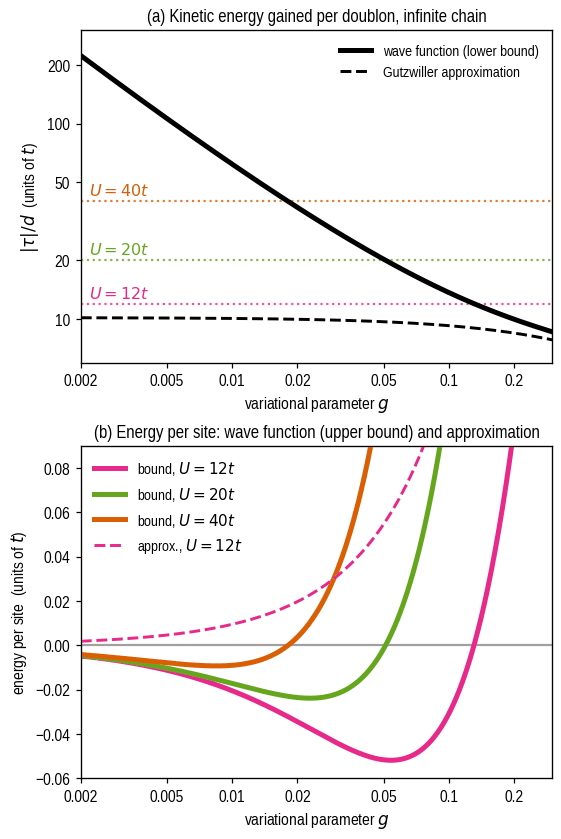

**Purpose.** Decide whether the Gutzwiller state on the infinite half-filled square lattice survives the repulsion $U$ at which the Gutzwiller approximation removes all doublons. The state weights the paramagnetic Fermi sea by $g$ per doublon. It beats the doublon-free state, whose energy is zero, wherever $|\tau|/d>U$ ($\tau$: kinetic energy per site; $d$: doublon density; $t$: hopping).

**Choice of $g$: 0.05.** The analytic chain results in panel (a) guide the choice. Halve $g$ from 0.1 to 0.05: the dashed curve hardly responds, while the solid bound climbs to one of the dotted lines. In panel (b), the magenta minimum lies close to the same $g$. That curve is the relevant one, since its $U$ is near the square-lattice threshold of the approximation, $8(16/\pi^2)t\approx13t$.

**Choice of size: 40 × 40.** The solid curve's numerator is $2g(4t/\pi)/(1+g^2)$, or $0.127t$ at $g=0.05$. Divide it by the height of the dotted line met there: the chain has one doublon per roughly 160 sites. If the square lattice is similar, 1600 sites hold about ten. Starting at the orange crossing instead, $g\approx0.018$, would take about 8700 sites for the same count.

**Run.** Use variational Monte Carlo at fixed $g=0.05$ on 24 × 24, 40 × 40 and 56 × 56 lattices, periodic in one direction and antiperiodic in the other to close the shell. Check the doublon count on the smallest first. Extrapolate $|\tau|/d$ in size before lowering $g$: on any fixed lattice the ratio diverges as $g\to0$, so small $g$ alone proves nothing.

**Decision.**
- Extrapolated ratio clearly above 13: the state keeps its doublons at the approximation's threshold. Larger $U$ remains open.
- Otherwise: undecided; go to $g\approx0.018$ with the larger lattice.

Neither outcome says whether the Hubbard model itself is metallic, because insulators can hold doublons too: the exact half-filled chain is insulating at every $U>0$, yet contains doublons at any finite $U$.